# Which changes delay the second germanide in a Ni/Ge couple, and by how much?

I am modelling a planar Ni/Ge couple in which one germanide is already growing, and a second can start once the first has reached a critical thickness. How does that thickness respond if I do one of the following?

1. Double the diffusivity in the first phase.
2. Halve the interface rate coefficient of the first phase.
3. Double the interface rate coefficient of the second phase.
4. Double the diffusivity in the second phase.
5. Change the composition of the first phase.
6. Anneal at a higher temperature.

My guess is that anything faster lets the second phase in at a smaller thickness. Is that right, and can one see the size of each effect without integrating the growth equations?

## Answer

Your guess holds for the interfaces of the second phase and is reversed for the first phase. The first phase grows by consuming the second, so faster transport through it raises the critical thickness. Heating can have either sign.

### The threshold

Take the stack Ni | phase 1 | phase 2 | Ge. Phase $i$ has composition $\mathrm{Ni}_{a_i}\mathrm{Ge}$ and thickness $x_i$. I assume $\mathrm{Ni_5Ge_3}$ for phase 1 and NiGe for phase 2, so $a_1$ = 5/3 and $a_2$ = 1.

The premises are that the layers are planar and isothermal, Ni moves while Ge does not, neither element is used up, diffusion is quasi-steady with constant coefficients, and there is no nucleation barrier. The flux $J_i$ counts Ni atoms crossing the Ge lattice of layer $i$, positive toward the Ge.

Let $C_i$ be the Ni concentration of phase $i$ in equilibrium with its left neighbour in this stack, minus that in equilibrium with its right neighbour. It is taken to be small enough that $a_i$ is fixed in the atom balance. With linear interface kinetics, this difference is spent in three drops: $J_i/k_i'$ at the left interface, $J_ix_i/D_i$ across the layer of diffusivity $D_i$, and $J_i/k_i''$ at the right interface. Adding them and defining the interface rate coefficient by $1/k_i=1/k_i'+1/k_i''$ gives

$$J_i=\frac{k_iC_i}{1+x_ik_i/D_i}.\tag{1}$$

Let $N_i$ be the number of Ge atoms per area in phase $i$, which is proportional to $x_i$. At the boundary between the germanides, the surplus $J_1-J_2$ converts phase 2 into phase 1, using $a_1-a_2$ Ni atoms per Ge atom. At the Ge surface, $J_2$ makes new phase 2, using $a_2$ Ni atoms per Ge atom. Hence

$$\dot N_1=\frac{J_1-J_2}{a_1-a_2},\qquad \dot N_2=\frac{J_2}{a_2}-\dot N_1=\frac{a_1\,(J_2-gJ_1)}{a_2(a_1-a_2)},\tag{2}$$

with $g=a_2/a_1=3/5$.

Phase 2 grows when $J_2>gJ_1$. By (1), its flux is largest at zero thickness, where it equals $k_2C_2$. A vanishingly thin trial layer therefore survives when

$$\frac1{k_1}+\frac{x_1}{D_1}>W\equiv\frac{gC_1}{k_2C_2}.\tag{3}$$

Solving for $x_1$ gives $x_1>x_c$, where

$$\boxed{x_c=\frac{D_1}{k_1}\left[\frac{gk_1C_1}{k_2C_2}-1\right]}=\ell(\rho-1)=L-\ell.\tag{4}$$

Here $\ell=D_1/k_1$, $\rho=k_1W$ and $L=D_1W$. For $\rho\le1$ there is no threshold, and phase 2 can grow at once.

For a baseline at $T_0$ = 500 K, I assume $D_1$ = 10 nm²/s, $k_1$ = 1 nm/s, $k_2$ = 0.4 nm/s, $C_1$ = 1 nm⁻³ and $C_2$ = 0.5 nm⁻³. They give $\rho$ = 3, $\ell$ = 10 nm and $x_c$ = 20 nm. These numbers and all that follow belong to the model.

### Predictions by reasoning

The left side of (3) equals $C_1/J_1$, so call it the resistance of phase 1. It must reach $W$ before phase 2 can grow. The interfaces supply the fraction $1/\rho$ of $W$, and the layer has to supply the rest. In the baseline the shares are one third and two thirds. All shares below are in units of the baseline $W$.

**1. Doubling $D_1$.** Each nanometre of layer now offers half the resistance, while the required share is unchanged. The critical thickness doubles.

**2. Halving $k_1$.** The interfaces now supply 2/3, leaving 1/3 for the layer instead of 2/3. The critical thickness halves.

**3. Doubling $k_2$.** Phase 2 can withstand twice the flux in phase 1, so the required resistance falls to 1/2. The interfaces still supply 1/3, leaving 1/6. The critical thickness falls to a quarter.

**4. Doubling $D_2$.** A layer of zero thickness has no diffusion resistance, so the threshold stays where it is.

**5. Changing the composition.** Assume $\mathrm{Ni_2Ge}$ as phase 1, so that $a_1$ = 2, with the same $D_1$, $k_i$ and $C_i$. Converting phase 2 now takes more Ni, so a given surplus consumes it more slowly. The factor $g$ falls to 1/2 and the required resistance to 5/6. The layer must supply 1/2, and $x_c$ falls to three quarters of its baseline value.

Alternatively, let NiGe come first, with $\mathrm{Ni_5Ge_3}$ as the newcomer on its Ni side. The newcomer then obeys the first equation in (2) with the fluxes exchanged. It grows when its flux exceeds that of the existing layer, so $g=1$. If the coefficients stay attached to the roles "first" and "second", the required resistance rises to 5/3. The layer must supply 4/3, and $x_c$ doubles.

**6. Heating.** Raising $D_1$ and $k_1$ increases $x_c$, while raising $k_2$ decreases it. The sign depends on the activation energies.

### Calculation

For $\rho>1$, define the sensitivity to a parameter $p$ as $S_p=\partial\ln x_c/\partial\ln p$. Differentiating (4) gives

$$S_{D_1}=1,\qquad S_{k_1}=\frac1{\rho-1},\qquad S_g=S_{C_1}=-S_{k_2}=-S_{C_2}=\frac{\rho}{\rho-1}.$$

In the baseline, $S_{k_1}$ = 0.500 and $S_{k_2}$ = −1.50. Both diverge as $\rho$ approaches 1, because $x_c$ is then a small difference of two lengths.

For finite changes, multiplying $k_1$ by $f$ gives $x_c=L-\ell/f$, and multiplying $k_2$ by $f$ gives $x_c=L/f-\ell$. Speeding up the interfaces of phase 1 therefore cannot push $x_c$ beyond $L$ = 30 nm. Dividing $k_1$ by $\rho$, or multiplying $k_2$ by $\rho$, removes the threshold.

The factor $f$ in the plot multiplies one of $D_1$, $k_1$, $k_2$ and $D_2$ at a time, with everything else at its baseline value, so all four curves meet at $f=1$ and $x_c$ = 20 nm. The critical thickness rises in proportion to $D_1$, levels off toward $L$ with growing $k_1$, falls with $k_2$ and does not depend on $D_2$. The vertical lines mark where the threshold vanishes, at $f=1/\rho$ for $k_1$ and at $f=\rho$ for $k_2$, with the baseline $\rho$ = 3.

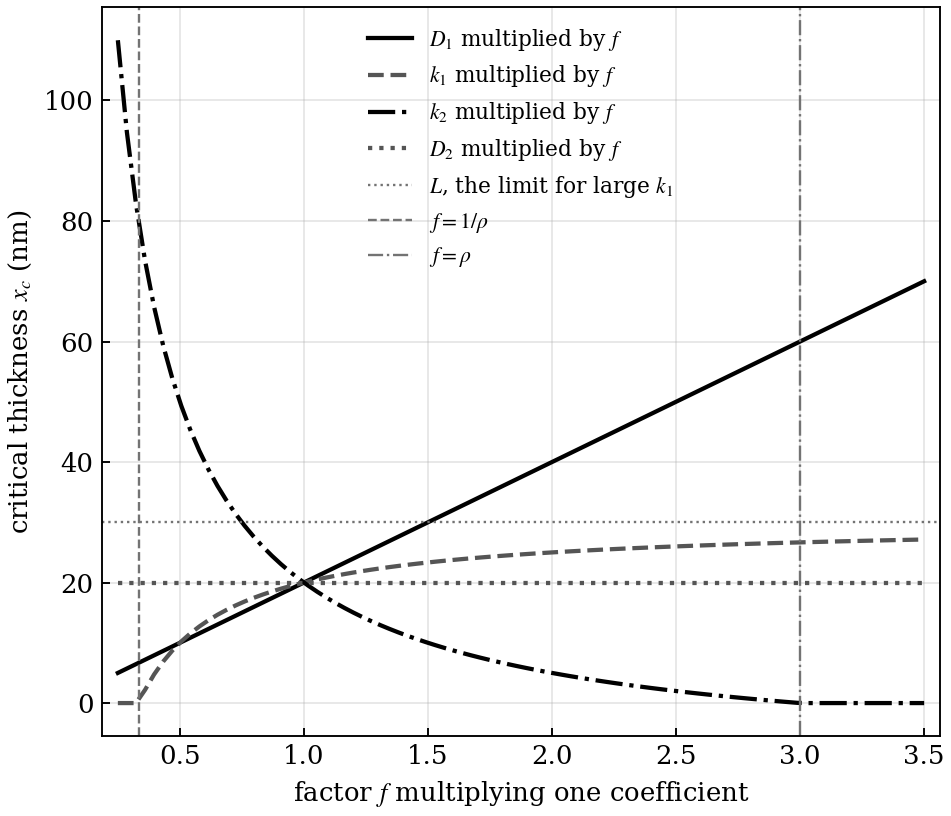

To see where $D_2$ enters, solve $J_2>gJ_1$ at finite $x_2$:

$$x_2<\frac{D_2}{k_2}\,\frac{x_1-x_c}{L}.$$

Doubling $D_2$ doubles the thickness up to which phase 2 grows at a given $x_1$. The bound still turns positive at $x_1=x_c$.

For temperature, assume that $D_1$, $k_1$ and $k_2$ each vary as $e^{-E/k_BT}$, with activation energies $E_D$, $E_1$ and $E_2$, and that the $C_i$ are constant. Then

$$L\propto e^{-(E_D-E_2)/k_BT},\qquad \ell\propto e^{-(E_D-E_1)/k_BT},$$

and differentiating $x_c=L-\ell$ gives

$$\frac{dx_c}{dT}=\frac{L\,(E^*-E_2)}{k_BT^2},\qquad E^*=\left(1-\frac1\rho\right)E_D+\frac{E_1}{\rho}.\tag{5}$$

The energy $E^*$ averages $E_D$ and $E_1$ with the two resistance shares as weights. It is the activation energy of $J_1$ with the thickness held at $x_c$. Heating lowers the threshold when $E_2>E^*$, because the largest flux of phase 2 then rises faster than the flux it competes with.

With assumed values $E_D$ = 1.2 eV and $E_1$ = 1.0 eV, the baseline has $E^*$ = 1.13 eV. An assumed $E_2$ = 1.5 eV gives a slope of −0.511 nm/K. An assumed $E_2$ = 0.9 eV reverses the sign and gives 0.325 nm/K.

Evaluating (4) for each change gives:

| Change | $\rho$ | $\ell$ (nm) | $x_c$ (nm) | Ratio to baseline |
|---|---|---|---|---|
| Baseline, for any $D_2$ | 3 | 10 | 20 | 1 |
| $D_1$ doubled | 3 | 20 | 40 | 2 |
| $k_1$ halved | 1.50 | 20 | 10 | 0.500 |
| $k_2$ doubled | 1.50 | 10 | 5 | 0.250 |
| $\mathrm{Ni_2Ge}$ first | 2.50 | 10 | 15 | 0.750 |
| NiGe first | 5 | 10 | 40 | 2 |
| 525 K, $E_2$ = 1.5 eV | 1.73 | 12.5 | 9.06 | 0.453 |
| 525 K, $E_2$ = 0.9 eV | 3.35 | 12.5 | 29.3 | 1.47 |

Since $\rho=L/\ell\propto e^{(E_2-E_1)/k_BT}$, heating with the larger $E_2$ drives $\rho$ down to 1 at a temperature $T_c$ given by

$$\frac1{T_c}=\frac1{T_0}-\frac{k_B\ln\rho(T_0)}{E_2-E_1}.$$

In this model $T_c$ = 552 K, and above it the second germanide can grow from the start.